# Phase-dependent heat current through a Josephson tunnel junction

**Problem.** Two superconductors with gaps $\Delta_1$, $\Delta_2$ and temperatures $T_1$, $T_2$ are joined by a tunnel barrier of normal-state resistance $R_N$. The voltage is zero and the phase difference is $\varphi$.

(a) Derive the Maki–Griffin formula for the heat current $J$.

(b) Find the extremes of $J$ as a function of $\varphi$, the condition for $J$ to be finite, and the normal-state limit.

(c) Evaluate $J$ for a model Al/AlOx/Al junction with $T_1$ = 0.8 K and $T_2$ = 0.3 K.

## Premises and conventions

The elementary charge is $e>0$, and h.c. denotes the Hermitian conjugate. The current $J$ is counted positive when heat flows from electrode 1 to electrode 2. The Fermi function is

$$f(E,T)=\frac{1}{\exp(E/k_BT)+1},\qquad f_j(E)\equiv f(E,T_j).$$

**P1. Electrodes.** Each electrode $j=1,2$ is a spin-singlet BCS superconductor in mean-field theory. Its order parameter $\Delta_j\mathrm{e}^{i\varphi_j}$, with $\Delta_j\ge0$, is independent of position, direction and energy. Up to a constant, the Hamiltonian of electrode 1, with energies measured from the chemical potential, is

$$K_1=\sum_{k\sigma}\xi_k\,c^\dagger_{k\sigma}c_{k\sigma}-\sum_k\left(\Delta_1\mathrm{e}^{i\varphi_1}c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}+\text{h.c.}\right),\tag{1}$$

where $\xi_{-k}=\xi_k$. The Hamiltonian $K_2$ has the same form with operators $d_{q\sigma}$. The label $k$ belongs to electrode 1 and $q$ to electrode 2. The normal density of states per spin, $N_j$, is constant, and integrals over $\xi$ run from $-\infty$ to $\infty$.

**P2. Reservoirs.** Each electrode is held in thermal equilibrium at its own temperature $T_j>0$. In the absence of tunnelling the two are uncorrelated.

**P3. Zero voltage.** The chemical potentials are equal. By the Josephson relation between voltage and rate of change of phase, $\varphi=\varphi_1-\varphi_2$ is then constant in time.

**P4. Barrier.** Tunnelling conserves spin and is described by

$$H_T=\sum_{kq\sigma}\left(t_{kq}\,d^\dagger_{q\sigma}c_{k\sigma}+\text{h.c.}\right),\qquad t_{-k,-q}=t_{kq}^*.\tag{2}$$

The second relation expresses time-reversal symmetry of the barrier. The average of $|t_{kq}|^2$ over the directions of $k$ and $q$ is a constant $|t|^2$, independent of $\xi_k$ and $\xi_q$.

**P5. Order of the calculation.** The current is calculated to second order in $t_{kq}$, that is, with Fermi's golden rule.

**P6. Gaps.** Either $\Delta_1\ne\Delta_2$ or both gaps vanish. Step 10 shows why this premise is needed.

## (a) Derivation of the heat current

### Step 1. Move the phases into the tunnelling term

Define new fermion operators by

$$c_{k\sigma}=\mathrm{e}^{i\varphi_1/2}a_{k\sigma},\qquad d_{q\sigma}=\mathrm{e}^{i\varphi_2/2}b_{q\sigma}.$$

A constant phase factor leaves the anticommutation relations unchanged. The product $c^\dagger c^\dagger$ acquires the factor $\mathrm{e}^{-i\varphi_1}$, which cancels the phase in (1), and the same happens in $K_2$. Both pairing terms are now real, and the barrier term becomes

$$H_T=\sum_{kq\sigma}\left(z\,t_{kq}\,b^\dagger_{q\sigma}a_{k\sigma}+\text{h.c.}\right),\qquad z=\mathrm{e}^{i\varphi/2}.\tag{3}$$

The two phases thus enter the problem through their difference.

### Step 2. Diagonalise the electrodes

Introduce the two-component operators

$$\Psi_k=\begin{pmatrix}a_{k\uparrow}\\ a^\dagger_{-k\downarrow}\end{pmatrix},\qquad \Phi_q=\begin{pmatrix}b_{q\uparrow}\\ b^\dagger_{-q\downarrow}\end{pmatrix}.$$

With $a^\dagger_{-k\downarrow}a_{-k\downarrow}=1-a_{-k\downarrow}a^\dagger_{-k\downarrow}$, equation (1) reads, up to a constant,

$$K_1=\sum_k\Psi_k^\dagger h_k\Psi_k,\qquad h_k=\begin{pmatrix}\xi_k&-\Delta_1\\-\Delta_1&-\xi_k\end{pmatrix}.$$

The matrix $h_k$ has zero trace and determinant $-\xi_k^2-\Delta_1^2$. Its eigenvalues are therefore $\pm E_k$, with $E_k=\sqrt{\xi_k^2+\Delta_1^2}$. Define non-negative amplitudes $u_k$, $v_k$ by

$$u_k^2=\frac12\left(1+\frac{\xi_k}{E_k}\right),\qquad v_k^2=\frac12\left(1-\frac{\xi_k}{E_k}\right),\qquad u_kv_k=\frac{\Delta_1}{2E_k},\tag{4}$$

where the third relation follows from the first two. They satisfy $\Delta_1v_k=(E_k-\xi_k)u_k$ and $\Delta_1u_k=(E_k+\xi_k)v_k$. These are the conditions for $(u_k,-v_k)$ and $(v_k,u_k)$ to be eigenvectors of $h_k$ with eigenvalues $+E_k$ and $-E_k$. Hence put

$$\Psi_k=U_k\begin{pmatrix}\alpha_{k\uparrow}\\ \alpha^\dagger_{-k\downarrow}\end{pmatrix},\qquad U_k=\begin{pmatrix}u_k&v_k\\-v_k&u_k\end{pmatrix}.\tag{5}$$

Since $u_k^2+v_k^2=1$, the matrix $U_k$ is orthogonal, and the quasiparticle operators $\alpha$ obey fermion anticommutation relations. The same transformation with $\Delta_2$ defines $E_q$, $U_q$ and the operators $\beta_{q\sigma}$ of electrode 2. Up to constants,

$$K_1=\sum_{k\sigma}E_k\,\alpha^\dagger_{k\sigma}\alpha_{k\sigma},\qquad K_2=\sum_{q\sigma}E_q\,\beta^\dagger_{q\sigma}\beta_{q\sigma}.\tag{6}$$

By P2 the quasiparticle levels are occupied independently, with probabilities $f_1(E_k)$ and $f_2(E_q)$.

### Step 3. Express the tunnelling term through quasiparticles

In the spin-down part of (3), rename the summation labels $k\to-k$ and $q\to-q$. By P4 the terms belonging to one pair $(k,q)$ are then

$$z\,t_{kq}\,b^\dagger_{q\uparrow}a_{k\uparrow}+z\,t^*_{kq}\,b^\dagger_{-q\downarrow}a_{-k\downarrow}+\text{h.c.}$$

The Hermitian conjugate of the second term is

$$z^*t_{kq}\,a^\dagger_{-k\downarrow}b_{-q\downarrow}=-z^*t_{kq}\,b_{-q\downarrow}a^\dagger_{-k\downarrow},$$

where the minus sign comes from exchanging two fermion operators. Grouping this expression with the first term gives

$$H_T=\sum_{kq}\left(t_{kq}\,\Phi_q^\dagger Z\,\Psi_k+\text{h.c.}\right),\qquad Z=\begin{pmatrix}z&0\\0&-z^*\end{pmatrix}.$$

Inserting (5) for both electrodes replaces $Z$ by

$$U_q^{\mathsf T}ZU_k=\begin{pmatrix}u_q&-v_q\\v_q&u_q\end{pmatrix}\begin{pmatrix}zu_k&zv_k\\z^*v_k&-z^*u_k\end{pmatrix}=\begin{pmatrix}A_{kq}&B_{kq}\\B^*_{kq}&-A^*_{kq}\end{pmatrix},$$

with

$$A_{kq}=z\,u_ku_q-z^*v_kv_q,\qquad B_{kq}=z\,v_ku_q+z^*u_kv_q.\tag{7}$$

The upper diagonal element gives $t_{kq}A_{kq}\beta^\dagger_{q\uparrow}\alpha_{k\uparrow}$. The lower one gives $-t_{kq}A^*_{kq}\beta_{-q\downarrow}\alpha^\dagger_{-k\downarrow}$, whose Hermitian conjugate is $t_{-k,-q}A_{kq}\beta^\dagger_{-q\downarrow}\alpha_{-k\downarrow}$. Because $A_{kq}$ is unchanged when $k$ and $q$ are reversed, the two spin directions have the same form. Thus $H_T=H_{\rm tr}+H_{\rm pair}$, where

$$H_{\rm tr}=\sum_{kq\sigma}\left(t_{kq}A_{kq}\,\beta^\dagger_{q\sigma}\alpha_{k\sigma}+\text{h.c.}\right),\tag{8}$$

$$H_{\rm pair}=\sum_{kq}\left[t_{kq}\left(B_{kq}\,\beta^\dagger_{q\uparrow}\alpha^\dagger_{-k\downarrow}+B^*_{kq}\,\beta_{-q\downarrow}\alpha_{k\uparrow}\right)+\text{h.c.}\right].\tag{9}$$

The part $H_{\rm tr}$ transfers a quasiparticle across the barrier. The part $H_{\rm pair}$ creates or destroys two quasiparticles, one in each electrode.

### Step 4. Evaluate the coherence factor

The amplitude $A_{kq}$ has two contributions. The term $z\,u_ku_q$ comes from an electron crossing from 1 to 2. The term $-z^*v_kv_q$ comes from an electron in the time-reversed state crossing from 2 to 1. Both connect the same initial and final quasiparticle states, so they are added before squaring. With $z^2+z^{*2}=2\cos\varphi$,

$$|A_{kq}|^2=u_k^2u_q^2+v_k^2v_q^2-2u_kv_ku_qv_q\cos\varphi.$$

By (4), the terms linear in $\xi_k$ or $\xi_q$ cancel between the first two products, and

$$u_k^2u_q^2+v_k^2v_q^2=\frac12\left(1+\frac{\xi_k\xi_q}{E_kE_q}\right),\qquad 2u_kv_ku_qv_q=\frac{\Delta_1\Delta_2}{2E_kE_q}.$$

Therefore

$$|A_{kq}|^2=\frac12\left(1+\frac{\xi_k\xi_q-\Delta_1\Delta_2\cos\varphi}{E_kE_q}\right).\tag{10}$$

The minus sign in front of $\cos\varphi$ is the fermion exchange sign of Step 3.

### Step 5. Identify the heat

Independent fermion levels with mean occupations $n_{k\sigma}$ have the entropy

$$S_1=-k_B\sum_{k\sigma}\left[n_{k\sigma}\ln n_{k\sigma}+(1-n_{k\sigma})\ln(1-n_{k\sigma})\right].$$

Its derivative with respect to one occupation is $k_B\ln[(1-n_{k\sigma})/n_{k\sigma}]$, which equals $E_k/T_1$ at $n_{k\sigma}=f_1(E_k)$. A small change of the occupations therefore brings in the heat $T_1\,dS_1=\sum_{k\sigma}E_k\,dn_{k\sigma}$. The heat leaving electrode 1 per unit time is

$$J=-\sum_{k\sigma}E_k\,\dot n_{k\sigma},\tag{11}$$

where $\dot n_{k\sigma}$ is the rate of change caused by tunnelling. A departing quasiparticle removes the heat $E_k$, whichever sign $\xi_k$ has.

### Step 6. Apply the golden rule

The golden rule gives the rate of a transition as $2\pi/\hbar$ times the squared matrix element times a delta function of the energy change. By P2 the initial state is a statistical mixture of states with definite quasiparticle occupations. Different terms of (8) and (9) lead from such a state to different final states, so their rates add. By P3 the energy that is conserved is $K_1+K_2$.

A term of $H_{\rm pair}$ changes this energy by $\pm(E_k+E_q)$, so its rate contains $\delta(E_k+E_q)$. If at least one gap is nonzero, then $E_k+E_q\ge\Delta_1+\Delta_2>0$ and the rate vanishes. If both gaps are zero, the region $|\xi_k|+|\xi_q|<\eta$ has area $2\eta^2$. The density of two-quasiparticle states at energy $\eta$ is then proportional to $\eta$ and vanishes at $\eta=0$. In both cases $H_{\rm pair}$ contributes nothing to (11).

A transfer from $k\sigma$ to $q\sigma$ needs the first level occupied and the second empty, which has probability $f_1(1-f_2)$. The reverse transfer has the same squared matrix element and the probability $f_2(1-f_1)$. The products $f_1f_2$ cancel in the difference, leaving

$$\dot n_{k\sigma}=-\frac{2\pi}{\hbar}\sum_q|t_{kq}|^2|A_{kq}|^2\left[f_1(E_k)-f_2(E_q)\right]\delta(E_k-E_q).$$

Insert this in (11). The sum over spin gives a factor 2:

$$J=\frac{4\pi}{\hbar}\sum_{kq}|t_{kq}|^2|A_{kq}|^2E_k\left[f_1(E_k)-f_2(E_q)\right]\delta(E_k-E_q).\tag{12}$$

The heat entering electrode 2 is the same sum with the factor $E_k$ replaced by $E_q$. The delta function makes the two sums equal, so the heat that leaves one electrode arrives in the other.

### Step 7. Convert the sums to an energy integral

By P1 and P4, replace $|t_{kq}|^2$ by $|t|^2$ and the double sum by $N_1N_2\int d\xi_k\int d\xi_q$. Each energy $E>\Delta_j$ occurs on two branches, $\xi=\pm\sqrt{E^2-\Delta_j^2}$. Hence

$$\int_{-\infty}^{\infty}d\xi\;\to\;\sum_{\pm}\int_{\Delta_j}^{\infty}\rho_j(E)\,dE,\qquad \rho_j(E)=\left|\frac{d\xi}{dE}\right|=\frac{E}{\sqrt{E^2-\Delta_j^2}}.$$

The delta function sets $E_k=E_q=E$. Both electrodes must have states at this energy, so the remaining integral starts at $\Delta_>=\max(\Delta_1,\Delta_2)$.

At fixed $E$ there are four combinations of branches. The product $\xi_k\xi_q$ in (10) is positive for two of them and negative, with the same magnitude, for the other two. It drops out of the sum:

$$\sum_{\pm,\pm}|A_{kq}|^2=2\left(1-\frac{\Delta_1\Delta_2\cos\varphi}{E^2}\right).$$

Equation (12) becomes

$$J=\frac{8\pi}{\hbar}|t|^2N_1N_2\int_{\Delta_>}^{\infty}dE\,E\,\rho_1\rho_2\left(1-\frac{\Delta_1\Delta_2\cos\varphi}{E^2}\right)(f_1-f_2).\tag{13}$$

### Step 8. Eliminate the matrix element

To find $R_N$, take the same barrier between normal electrodes at a common temperature $T$, with the chemical potential of electrode 1 higher by $eV$. An electron of energy $\xi$ relative to the first chemical potential has energy $\xi+eV$ relative to the second. The golden rule applied to (2), with both spins, gives a charge current of magnitude

$$I=e\,\frac{4\pi}{\hbar}|t|^2N_1N_2\int_{-\infty}^{\infty}d\xi\left[f(\xi,T)-f(\xi+eV,T)\right].$$

The integral vanishes at $V=0$. Its derivative with respect to $eV$ is $f(-\infty,T)-f(\infty,T)=1$, so the integral equals $eV$. With $I=V/R_N$,

$$\frac{1}{e^2R_N}=\frac{4\pi}{\hbar}|t|^2N_1N_2.\tag{14}$$

The prefactor of (13) is therefore $2/(e^2R_N)$. Writing out $\rho_1\rho_2$ gives the **Maki–Griffin heat current**, valid under P1–P6:

$$\boxed{J=\frac{2}{e^2R_N}\int_{\Delta_>}^{\infty}dE\,\frac{E\,(E^2-\Delta_1\Delta_2\cos\varphi)\,[f(E,T_1)-f(E,T_2)]}{\sqrt{(E^2-\Delta_1^2)(E^2-\Delta_2^2)}}}\tag{15}$$

## (b) Properties of the result

### Step 9. Direction and phase dependence

Separate the two terms in the numerator of (15):

$$J(\varphi)=J_{\rm qp}-J_{\rm int}\cos\varphi.\tag{16}$$

The phase-independent part $J_{\rm qp}$ is (15) with $E^2$ in place of $E^2-\Delta_1\Delta_2\cos\varphi$. The interference amplitude $J_{\rm int}$ is (15) with $\Delta_1\Delta_2$ in that place.

For $E>0$ the Fermi function increases with temperature, since

$$\frac{\partial f}{\partial T}=\frac{E}{k_BT^2}\,f(1-f)>0.$$

Let $T_1>T_2$ and let both gaps be nonzero. Then $f_1-f_2>0$ throughout the range of integration, where also $E^2>\Delta_1\Delta_2>0$. It follows that

$$0<J_{\rm int}<J_{\rm qp}.$$

Thus $J>0$ at every phase: heat flows from the hotter to the colder electrode, and the entropy production $J(1/T_2-1/T_1)$ is positive. The current is even and $2\pi$-periodic in $\varphi$. Its derivative $J_{\rm int}\sin\varphi$ is positive for $0<\varphi<\pi$, so **the minimum lies at $\varphi=0$ and the maximum at $\varphi=\pi$**:

$$J_{\min}=J_{\rm qp}-J_{\rm int},\qquad J_{\max}=J_{\rm qp}+J_{\rm int}.\tag{17}$$

For $T_1<T_2$ both terms change sign, and these statements about the extremes hold for $|J|$. For $T_1=T_2$ the current vanishes at every phase. If one gap is zero, then $J_{\rm int}=0$ and the current is independent of $\varphi$.

### Step 10. Convergence

Let $\Delta_<=\min(\Delta_1,\Delta_2)$ and $D=\Delta_>^2-\Delta_<^2>0$. Substitute

$$E^2=\Delta_>^2+D\sinh^2s,\qquad 0\le s<\infty.$$

Then $E^2-\Delta_>^2=D\sinh^2s$ and $E^2-\Delta_<^2=D\cosh^2s$, so the square root in (15) equals $D\sinh s\cosh s$. Differentiating the substitution gives $E\,dE=D\sinh s\cosh s\,ds$. These factors cancel:

$$J=\frac{2}{e^2R_N}\int_0^\infty ds\,\left[E(s)^2-\Delta_1\Delta_2\cos\varphi\right]\left[f_1(E(s))-f_2(E(s))\right].\tag{18}$$

The integrand is bounded. At large $s$ the energy grows exponentially with $s$, and the Fermi functions fall exponentially with the energy. The current is therefore finite for unequal gaps.

For $\Delta_1=\Delta_2=\Delta>0$ the square root in (15) becomes $(E-\Delta)(E+\Delta)$. At the lower limit the integrand then has the pole term

$$\frac{\Delta^2(1-\cos\varphi)\,[f_1(\Delta)-f_2(\Delta)]}{2(E-\Delta)}.$$

For $T_1\ne T_2$ and $\cos\varphi\ne1$ its integral diverges logarithmically. Premise P6 excludes this case.

### Step 11. Normal-state limit

For $\Delta_1=\Delta_2=0$ the integrand of (15) reduces to $E\,(f_1-f_2)$ and the lower limit to zero. Expanding the Fermi function in powers of $\mathrm{e}^{-x}$, with $x=E/k_BT$, and integrating term by term gives

$$\int_0^\infty E\,f(E,T)\,dE=(k_BT)^2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12}(k_BT)^2.$$

The normal-state heat current is therefore

$$J_N=\frac{\pi^2k_B^2}{6e^2R_N}\left(T_1^2-T_2^2\right)=\frac{L_0\bar T}{R_N}\,(T_1-T_2),\qquad L_0=\frac{\pi^2k_B^2}{3e^2},\tag{19}$$

with $\bar T=(T_1+T_2)/2$. The thermal conductance $J_N/(T_1-T_2)$ equals the electrical conductance $1/R_N$ times $L_0\bar T$. This is the **Wiedemann–Franz law** at the mean temperature, with the Lorenz number $L_0$.

## (c) Numerical illustration

### Step 12. Gaps at the two temperatures

Take both electrodes to be the same BCS superconductor, with dimensionless coupling $\lambda$ acting for $|\xi|<W$. The self-consistency condition for electrode 1 is $\Delta_1=(\lambda/N_1)\sum_k\langle a_{-k\downarrow}a_{k\uparrow}\rangle$, summed over this range. By (5) the average equals $u_kv_k[1-2f_1(E_k)]$. With (4), the gap $\Delta$ of either electrode at temperature $T$ obeys

$$\frac1\lambda=\int_0^{W}d\xi\,\frac{\tanh(E/2k_BT)}{E},\qquad E=\sqrt{\xi^2+\Delta^2}.\tag{20}$$

The integrand decreases with both $\Delta$ and $T$. A positive solution is therefore unique and decreases as $T$ rises. For $T_1>T_2$ in the superconducting state, $\Delta_1<\Delta_2$, and P6 is satisfied.

At $T=0$ equation (20) gives $1/\lambda=\operatorname{arsinh}(W/\Delta_0)$, where $\Delta_0$ is the zero-temperature gap. Eliminating $\lambda$ and using $\tanh(E/2k_BT)=1-2f$ gives

$$\operatorname{arsinh}\frac{W}{\Delta}-\operatorname{arsinh}\frac{W}{\Delta_0}=2\int_0^Wd\xi\,\frac{f(E,T)}{E}.$$

In keeping with P1, take the weak-coupling limit $W\to\infty$ at fixed $\Delta_0$. The substitution $\xi=\Delta\sinh y$ then yields

$$\ln\frac{\Delta_0}{\Delta}=2\int_0^\infty dy\,f(\Delta\cosh y,\,T).\tag{21}$$

In this limit the BCS relation for the critical temperature is $k_BT_c=\mathrm{e}^{\gamma}\Delta_0/\pi$, with Euler's constant $\gamma$.

The Al/AlOx/Al junction is represented by a model with two assumed parameters: $\Delta_0$ = 0.18 meV and $R_N$ = 1000 Ω. The results that follow are those of this model. Its critical temperature is 1.18 K, above both electrode temperatures. Solving (21) numerically gives:

| Electrode | $T_j$ (K) | $\Delta_0/k_BT_j$ | $g_j=\Delta_j/\Delta_0$ | $\Delta_j$ (meV) |
|---|---|---|---|---|
| 1 | 0.8 | 2.611 | 0.8510 | 0.1532 |
| 2 | 0.3 | 6.963 | 0.9991 | 0.1798 |

As a check of the weak-coupling limit, set $W=k_B\Theta_D$ with the Debye temperature of aluminium, $\Theta_D$ = 428 K (compiled value, Wikipedia). Then $W/\Delta_0$ = 205 and $\lambda$ = 0.166, and both tabulated gaps satisfy (20) to better than one part in $10^5$.

### Step 13. Heat currents

Measure energies in units of $\Delta_0$. Since $\Delta_>=\Delta_2$, the substitution of Step 10 reads

$$\varepsilon(s)^2=\frac{E(s)^2}{\Delta_0^2}=g_2^2+(g_2^2-g_1^2)\sinh^2s.$$

With $F(s)=f_1(E(s))-f_2(E(s))$ and $P_0=2\Delta_0^2/(e^2R_N)$, equation (18) gives

$$J_{\rm qp}=P_0\int_0^\infty\varepsilon^2F\,ds,\qquad J_{\rm int}=P_0\,g_1g_2\int_0^\infty F\,ds.$$

The scale is $P_0$ = 64.8 pW. Numerical integration gives $\int_0^\infty\varepsilon^2F\,ds$ = 0.112 and $\int_0^\infty F\,ds$ = 0.0818. Hence

$J_{\rm qp}$ = 7.26 pW and $J_{\rm int}$ = 4.51 pW.

For normal electrodes with the same $R_N$ and the same temperatures, (19) gives $J_N$ = 6.72 pW. Equation (16) then yields:

| $\varphi$ | $J$ (pW) | $J/J_N$ |
|---|---|---|
| $0$ | 2.75 | 0.410 |
| $\pi/2$ | 7.26 | 1.08 |
| $\pi$ | 11.8 | 1.75 |

All these currents are proportional to $1/R_N$, so their ratios are independent of the assumed resistance. The heat current of the model junction lies below the Wiedemann–Franz value at $\varphi=0$ and above it at $\varphi=\pi$. Turning the phase from $0$ to $\pi$ at fixed temperatures raises it from **2.75 pW** to **11.8 pW**, a factor of 4.27.

Step 13 fixes the two terms of (16), and the resulting heat current is plotted over one period of $\varphi$ for $T_1$ = 0.8 K, $T_2$ = 0.3 K, $\Delta_0$ = 0.18 meV and $R_N$ = 1000 Ω. It is positive at every phase and oscillates about $J_{\rm qp}$ with amplitude $J_{\rm int}$, reaching its maximum at $\varphi=\pi$. It exceeds the Wiedemann–Franz value $J_N$, marked by the horizontal line, for $\varphi/\pi$ between 0.46 and 1.54.

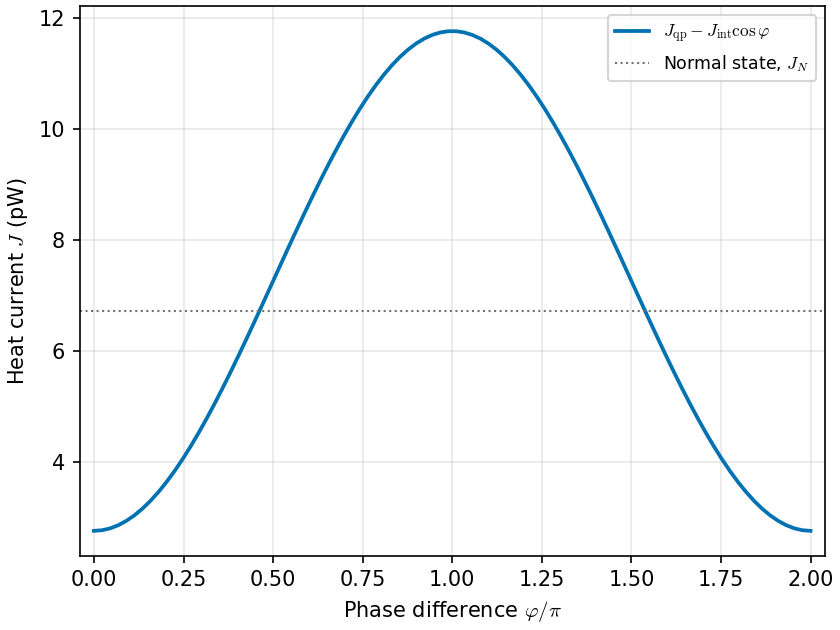

